## Odd Sachs coefficients of methylenecyclopropene and fulvene

**Problem.** Methylenecyclopropene (M) has the carbon ring 1–2–3 with atom 4 bonded to atom 1. Fulvene (F) has the ring 1–2–3–4–5 with atom 6 bonded to atom 1. Each of the $N$ carbons supplies one electron and one orbital of an orthonormal set. Take the Hückel Hamiltonian $H=\alpha I+\beta A$, where $A_{ij}=1$ for bonded atoms and 0 otherwise, with an assumed $\beta$ = −2.5 eV. Find the characteristic polynomials by counting subgraphs, then the model's levels and HOMO–LUMO gaps. Decide whether any levels pair symmetrically about $\alpha$.

### Solution

**Where the subgraphs come from.** The levels are $E_j=\alpha+\beta x_j$, with $x_j$ the roots of

$$P(x)=\det(xI-A)=\sum_\sigma \operatorname{sgn}\sigma\prod_i\left(x\delta_{i\sigma(i)}-A_{i\sigma(i)}\right)=\sum_{k=0}^N a_kx^{N-k}.$$

Split each permutation $\sigma$ into cycles. A fixed point contributes $x$, so $a_k$ collects the permutations that move $k$ atoms, and $a_0=1$. A term survives only if every move follows a bond.

**Where the sign and the 2 come from.** A cycle of length $l\ge2$ contributes its parity $(-1)^{l-1}$ times $l$ entries $-1$, giving $-1$ for every length. For $l=2$ it is an edge, which represents one permutation. For $l\ge3$ it is a ring, whose two directions represent two. This proves Sachs's theorem,

$$a_k=\sum_S(-1)^{c(S)}\,2^{r(S)},$$

where $S$ runs over the $k$-vertex subgraphs made of vertex-disjoint edges and rings, with $c$ components, $r$ of them rings.

**The first coefficients.** With $m$ edges, $n_l$ rings of length $l$ and $m(G,2)$ pairs of disjoint edges in the graph $G$,

$$a_1=0,\quad a_2=-m,\quad a_3=-2n_3,\quad a_4=m(G,2)-2n_4.$$

Removing the edge pairs that meet at an atom of degree $d_i$ gives $m(G,2)=\binom m2-\sum_i\binom{d_i}2$.

**Counting M.** Here $m=4$, $n_3=1$, $n_4=0$ and $m(G,2)=6-5=1$:

$$P_{\rm M}=x^4-4x^2-2x+1=(x+1)(x^3-x^2-3x+1).$$

**Counting F.** Here $m=6$, $n_3=n_4=0$ and $m(G,2)=15-7=8$. The five-ring gives $a_5=-2$. Covering all six atoms forces the edges 1–6, 2–3 and 4–5, so $a_6=(-1)^3$:

$$P_{\rm F}=x^6-6x^4+8x^2-2x-1=(x-1)(x^2+x-1)(x^3-4x-1).$$

**From roots to energies.** Since $\beta<0$, the largest root is the lowest level.

| $j$ | M: $x_j$ | M: $E_j-\alpha$ (eV) | F: $x_j$ | F: $E_j-\alpha$ (eV) |
|---|---|---|---|---|
| 1 | 2.170 | -5.43 | 2.115 | -5.29 |
| 2 | 0.311 | -0.78 | 1 | -2.50 |
| 3 | −1 | 2.50 | 0.618 | -1.55 |
| 4 | -1.481 | 3.70 | -0.254 | 0.64 |
| 5 | | | -1.618 | 4.05 |
| 6 | | | -1.861 | 4.65 |

The lowest $N/2$ levels are doubly occupied, so the gap is $|\beta|(x_{N/2}-x_{N/2+1})$: 3.28 eV for M and 2.18 eV for F.

**What the odd coefficients do.** Without odd rings, every $S$ has an even vertex count. Then $P(-x)=(-1)^NP(x)$, and the levels pair about $\alpha$. In both M and F the odd ring supplies the single odd term $-2x$, so

$$P(-x)=P(x)+4x.$$

At a root, $P(-x_j)=4x_j$, which is nonzero because $P(0)=\pm1$. Hence no level of either model has a mirror partner. The gap midpoint lies 0.861 eV above $\alpha$ for M and 0.455 eV below it for F.

The zeros of $P_{\rm F}(x)$, which give the six levels of fulvene, all miss those of its mirror image $P_{\rm F}(-x)$ when both are plotted against $x=(E-\alpha)/\beta$. Without the five-ring's term the two curves would coincide; with it they differ by $4x$ and meet only at $x=0$, where there is no level. The marked HOMO at $x$ = 0.618 and LUMO at $x$ = -0.254 lie at unequal distances from this point, which corresponds to $E=\alpha$.

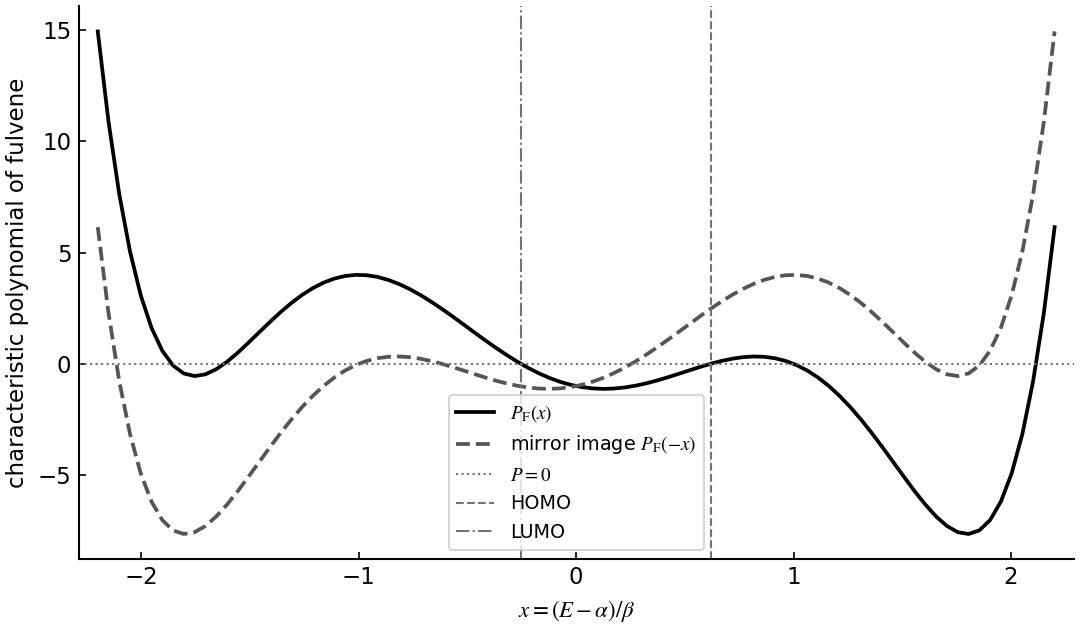

